# Hydrogenic determinants for the Li and Be sequences

## Statement

Atomic units are used: lengths in bohr, energies in hartree. A nucleus of charge $Z$ carries three electrons in the configuration $1s^2\,2s$ (Li sequence) or four in $1s^2\,2s^2$ (Be sequence). Both spatial orbitals are hydrogenic functions with one common scale $\zeta>0$:

$$
\varphi_1=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},\qquad
\varphi_2=\sqrt{\frac{\zeta^3}{8\pi}}\left(1-\frac{\zeta r}{2}\right)e^{-\zeta r/2}.
$$

The energy of the single determinant is

$$
E(\zeta)=a\zeta^2-2aZ\zeta+b\zeta ,
$$

with the coefficients

$$
a_{\rm Li}=\frac98,\quad b_{\rm Li}=\frac{5965}{5832};\qquad
a_{\rm Be}=\frac54,\quad b_{\rm Be}=\frac{586373}{373248}.
$$

Two consequences follow.

1. **Unscaled orbitals**, $\zeta=Z$: $E(Z)=-aZ^2+bZ$.
2. **Optimally scaled orbitals**: $\zeta_*=Z-\dfrac{b}{2a}$ and $E(\zeta_*)=-a\zeta_*^2$, provided $Z>b/(2a)$.

In decimals, $b_{\rm Li}$ is 1.0228 and $b_{\rm Be}$ is 1.5710. For the neutral atoms the formulas give:

| Atom | $Z$ | $E(Z)$ / hartree | $\zeta_*$ | $E(\zeta_*)$ / hartree |
|---|---|---|---|---|
| Li | 3 | -7.057 | 2.545 | -7.289 |
| Be | 4 | -13.716 | 3.372 | -14.210 |

Both energies are upper bounds to the ground-state energy of the Hamiltonian below. They are also upper bounds to the restricted Hartree–Fock energy of the same configuration.

## Premises

The Hamiltonian is nonrelativistic, with a fixed point nucleus:

$$
H=\sum_i\left(-\frac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac1{r_{ij}} .
$$

The trial function is one normalized Slater determinant. The $1s$ orbital is doubly occupied; the $2s$ orbital holds one electron of spin up, or two of opposite spin. The Coulomb and exchange integrals are

$$
J_{mn}=\iint\frac{\varphi_m^2(\mathbf r)\,\varphi_n^2(\mathbf s)}{|\mathbf r-\mathbf s|}\,d\mathbf r\,d\mathbf s,\qquad
K_{12}=\iint\frac{\varphi_1(\mathbf r)\varphi_2(\mathbf r)\,\varphi_1(\mathbf s)\varphi_2(\mathbf s)}{|\mathbf r-\mathbf s|}\,d\mathbf r\,d\mathbf s .
$$

## Proof

### Step 1: radial densities

Put $x=\zeta r$. Multiplying each orbital product by $4\pi r^2\,dr$ gives the radial densities in $x$:

$$
p_1=4x^2e^{-2x},\qquad
p_2=\frac{x^2}{2}\left(1-\frac x2\right)^2e^{-x},\qquad
p_{12}=\sqrt2\,x^2\left(1-\frac x2\right)e^{-3x/2}.
$$

Their running integrals from $0$ to $x$ are

$$
Q_1=1-e^{-2x}(1+2x+2x^2),
$$

$$
Q_2=1-e^{-x}\left(1+x+\frac{x^2}{2}+\frac{x^4}{8}\right),\qquad
Q_{12}=\frac{\sqrt2}{3}\,x^3e^{-3x/2}.
$$

Each vanishes at $x=0$, and differentiation returns the corresponding density. As $x\to\infty$ they tend to $1$, $1$ and $0$. The two orbitals are therefore normalized and mutually orthogonal for every $\zeta$, because they share the same scale.

### Step 2: one-electron energies

For $u=r\varphi$, direct differentiation gives

$$
u_1''=\left(\zeta^2-\frac{2\zeta}{r}\right)u_1,\qquad
u_2''=\left(\frac{\zeta^2}{4}-\frac{2\zeta}{r}\right)u_2 .
$$

Hence $\varphi_n$ is an eigenfunction of $-\frac12\nabla^2-\zeta/r$ with eigenvalue $-\zeta^2/(2n^2)$. The inverse radius follows from the densities:

$$
\left\langle\frac1r\right\rangle_1=\zeta\int_0^\infty\frac{p_1}{x}\,dx=\zeta,\qquad
\left\langle\frac1r\right\rangle_2=\zeta\int_0^\infty\frac{p_2}{x}\,dx
=\frac{\zeta}{2}\left(1-2+\frac32\right)=\frac{\zeta}{4}.
$$

Both cases read $\langle1/r\rangle_n=\zeta/n^2$. The kinetic energy is the eigenvalue plus $\zeta\langle1/r\rangle_n$, which is $\zeta^2/(2n^2)$. With the actual nuclear charge $Z$, the one-electron energy becomes

$$
h_n=\frac{\zeta^2}{2n^2}-\frac{Z\zeta}{n^2}.
$$

### Step 3: reduction of the repulsion integrals

All three densities are spherical. The average of $1/|\mathbf r-\mathbf s|$ over the angle between the vectors is

$$
\frac12\int_{-1}^{1}\frac{du}{\sqrt{r^2+s^2-2rsu}}
=\frac{r+s-|r-s|}{2rs}=\frac1{\max(r,s)} .
$$

For radial densities $f,g$ with running integrals $Q_f,Q_g$, split the double integral according to which radius is larger. This gives

$$
(f|g)=\zeta\int_0^\infty\frac{f\,Q_g+g\,Q_f}{x}\,dx .
$$

The remaining integrals use $\int_0^\infty x^ke^{-cx}dx=k!/c^{k+1}$.

### Step 4: the four integrals

**The $1s$–$1s$ Coulomb integral.**

$$
\frac{J_{11}}{\zeta}=2\int_0^\infty\frac{p_1Q_1}{x}\,dx
=2-8\int_0^\infty(x+2x^2+2x^3)e^{-4x}dx
=2-\frac{11}{8}=\frac58 .
$$

**The $1s$–$2s$ Coulomb integral.** The constant terms of $Q_1$ and $Q_2$ contribute $\frac14+1=\frac54$. Collecting the terms in $e^{-3x}$,

$$
\frac{J_{12}}{\zeta}=\frac54-\int_0^\infty\left(\frac{9x}{2}+\frac{9x^2}{2}+\frac{17x^3}{8}-\frac{3x^4}{4}+\frac{3x^5}{4}\right)e^{-3x}dx .
$$

The integral equals

$$
\frac12+\frac13+\frac{17}{108}-\frac{2}{27}+\frac{10}{81}=\frac{337}{324},
$$

so $J_{12}=\frac{17}{81}\zeta$.

**The $2s$–$2s$ Coulomb integral.** The constant term of $Q_2$ contributes $2\cdot\frac14=\frac12$. Multiplying out the rest,

$$
\frac{J_{22}}{\zeta}=\frac12-\int_0^\infty\left(x-\frac{x^3}{4}-\frac{x^4}{4}+\frac{x^5}{4}-\frac{x^6}{8}+\frac{x^7}{32}\right)e^{-2x}dx .
$$

The integral equals

$$
\frac14-\frac3{32}-\frac3{16}+\frac{15}{32}-\frac{45}{64}+\frac{315}{512}=\frac{179}{512},
$$

so $J_{22}=\frac{77}{512}\zeta$.

**The exchange integral.** Since $p_{12}=Q_{12}'$, the integrand $2p_{12}Q_{12}/x$ equals $(Q_{12}^2)'/x$. Integrate by parts; the boundary term $Q_{12}^2/x$ vanishes at both ends:

$$
\frac{K_{12}}{\zeta}=\int_0^\infty\frac{Q_{12}^2}{x^2}\,dx
=\frac29\int_0^\infty x^4e^{-3x}dx=\frac29\cdot\frac{24}{243}=\frac{16}{729}.
$$

### Step 5: energy of the determinants

By the Slater–Condon rules, each occupied spin orbital contributes its $h_n$. Each pair contributes its Coulomb integral, and a pair of parallel spins also contributes minus its exchange integral.

For $1s^2\,2s$ there is one $1s$–$1s$ pair and there are two $1s$–$2s$ pairs, one of them with parallel spins. The repulsion is

$$
J_{11}+2J_{12}-K_{12}
=\left(\frac58+\frac{34}{81}-\frac{16}{729}\right)\zeta=\frac{5965}{5832}\,\zeta .
$$

For $1s^2\,2s^2$ there are one $1s$–$1s$ pair, one $2s$–$2s$ pair and four $1s$–$2s$ pairs, two of them with parallel spins. The repulsion is

$$
J_{11}+J_{22}+4J_{12}-2K_{12}
=\left(\frac58+\frac{77}{512}+\frac{580}{729}\right)\zeta=\frac{586373}{373248}\,\zeta .
$$

The one-electron part is $a\zeta^2-2aZ\zeta$, where $a$ is the sum of $1/(2n^2)$ over occupied spin orbitals:

$$
a_{\rm Li}=\frac12+\frac12+\frac18=\frac98,\qquad
a_{\rm Be}=\frac12+\frac12+\frac18+\frac18=\frac54 .
$$

This proves the formula for $E(\zeta)$. Setting $\zeta=Z$ gives $-aZ^2+bZ$.

### Step 6: optimum scale

Completing the square gives

$$
E(\zeta)=a\left(\zeta-Z+\frac{b}{2a}\right)^2-a\left(Z-\frac{b}{2a}\right)^2 .
$$

Since $a>0$, the unique minimum lies at $\zeta_*=Z-b/(2a)$, with energy $-a\zeta_*^2$. The condition $Z>b/(2a)$ keeps the scale positive. The reductions of the nuclear charge are

$$
\frac{b_{\rm Li}}{2a_{\rm Li}}=\frac{5965}{13122},\qquad
\frac{b_{\rm Be}}{2a_{\rm Be}}=\frac{586373}{933120}.
$$

Scaling lowers the energy by

$$
E(Z)-E(\zeta_*)=\frac{b^2}{4a},
$$

which is independent of $Z$ along a sequence. At the minimum the kinetic energy $a\zeta_*^2$ equals $-E(\zeta_*)$, so the virial theorem for Coulomb forces is satisfied.

### Step 7: the upper bounds

The determinant is a normalized antisymmetric function, so the variational principle places its energy at or above the ground-state energy of $H$. Restricted Hartree–Fock theory minimizes the same energy expression over all orthonormal pairs of spatial orbitals in the same occupation pattern. The scaled hydrogenic pairs form a subset of these, so their minimum cannot lie below the restricted Hartree–Fock energy. $\blacksquare$

## Meaning of "first order"

Measure lengths in units of $1/Z$. The Hamiltonian becomes $Z^2(H_0+Z^{-1}W)$, where $H_0$ describes independent electrons at unit nuclear charge and $W$ is their repulsion. The value $E(Z)$ is the expectation value of this operator in a determinant that is an eigenfunction of $H_0$. Whether $b$ is also the first-order coefficient of an exact energy depends on the degeneracy of the $H_0$ level.

**Li sequence.** With the $1s$ shell full, the degenerate determinants differ in the one spin orbital with $n=2$. The repulsion conserves parity and spin projection. Among these determinants, $1s^2\,2s$ with spin up is the one with even parity and upward spin, so $W$ does not couple it to the others. Hence $b_{\rm Li}$ is the first-order coefficient of the exact $1s^2\,2s$ state.

**Be sequence.** The determinant $1s^2\,2p_z^2$ has the same $H_0$ energy as $1s^2\,2s^2$. The two differ in two spin orbitals, and the Slater–Condon rules give their coupling as the Coulomb self-energy of the density $\rho=\varphi_{2s}\varphi_{2p_z}$:

$$
k=\iint\frac{\rho(\mathbf r)\rho(\mathbf s)}{|\mathbf r-\mathbf s|}\,d\mathbf r\,d\mathbf s
=\frac1{2\pi^2}\int\frac{|\hat\rho(\mathbf q)|^2}{q^2}\,d\mathbf q>0,
\qquad
\hat\rho(\mathbf q)=\int\rho(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d\mathbf r .
$$

At unit nuclear charge, the mixture $\cos\theta\,|2s^2\rangle-\sin\theta\,|2p_z^2\rangle$ has the repulsion $b_{\rm Be}-2k\theta+O(\theta^2)$. This lies below $b_{\rm Be}$ for small positive $\theta$. The lowest eigenvalue of $W$ in the degenerate level is therefore smaller than $b_{\rm Be}$. For the Be sequence, $-aZ^2+bZ$ is the first-order energy of the single determinant, and the exact ground state has a lower first-order coefficient.

## Numerical illustration: the B⁺ ion

The ion B⁺ has nuclear charge $Z=5$ and four electrons, so the Be-sequence coefficients apply. The optimum scale is

$$
\zeta_*=5-\frac{586373}{933120},
$$

which is 4.3716. The integrals at this scale are:

| Integral | Value / hartree |
|---|---|
| $J_{11}=\frac58\zeta_*$ | 2.7322 |
| $J_{12}=\frac{17}{81}\zeta_*$ | 0.9175 |
| $J_{22}=\frac{77}{512}\zeta_*$ | 0.6574 |
| $K_{12}=\frac{16}{729}\zeta_*$ | 0.0959 |

The energy is composed as follows:

| Contribution | Expression | Value / hartree |
|---|---|---|
| Kinetic energy | $\frac54\zeta_*^2$ | 23.889 |
| Nuclear attraction | $-\frac52Z\zeta_*$ | -54.645 |
| Electron repulsion | $b_{\rm Be}\zeta_*$ | 6.868 |
| Total | $-\frac54\zeta_*^2$ | -23.889 |

The unscaled determinant gives -23.395 hartree. Scaling lowers this by $b_{\rm Be}^2/5$, or 0.494 hartree, to the optimized B⁺ energy of -23.889 hartree.

Step 6 is illustrated by the energy $E(\zeta)$ of the B⁺ determinant, plotted against the common scale $\zeta$ with the nuclear charge fixed at 5. The parabola has its minimum at $\zeta_*$, or 4.372, and the unscaled choice $\zeta=Z$ lies to the right of it, 0.494 hartree higher.

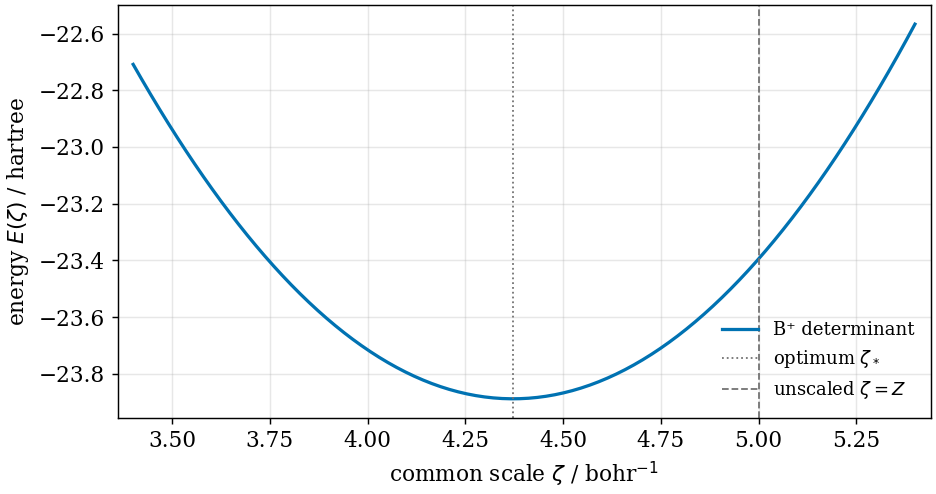

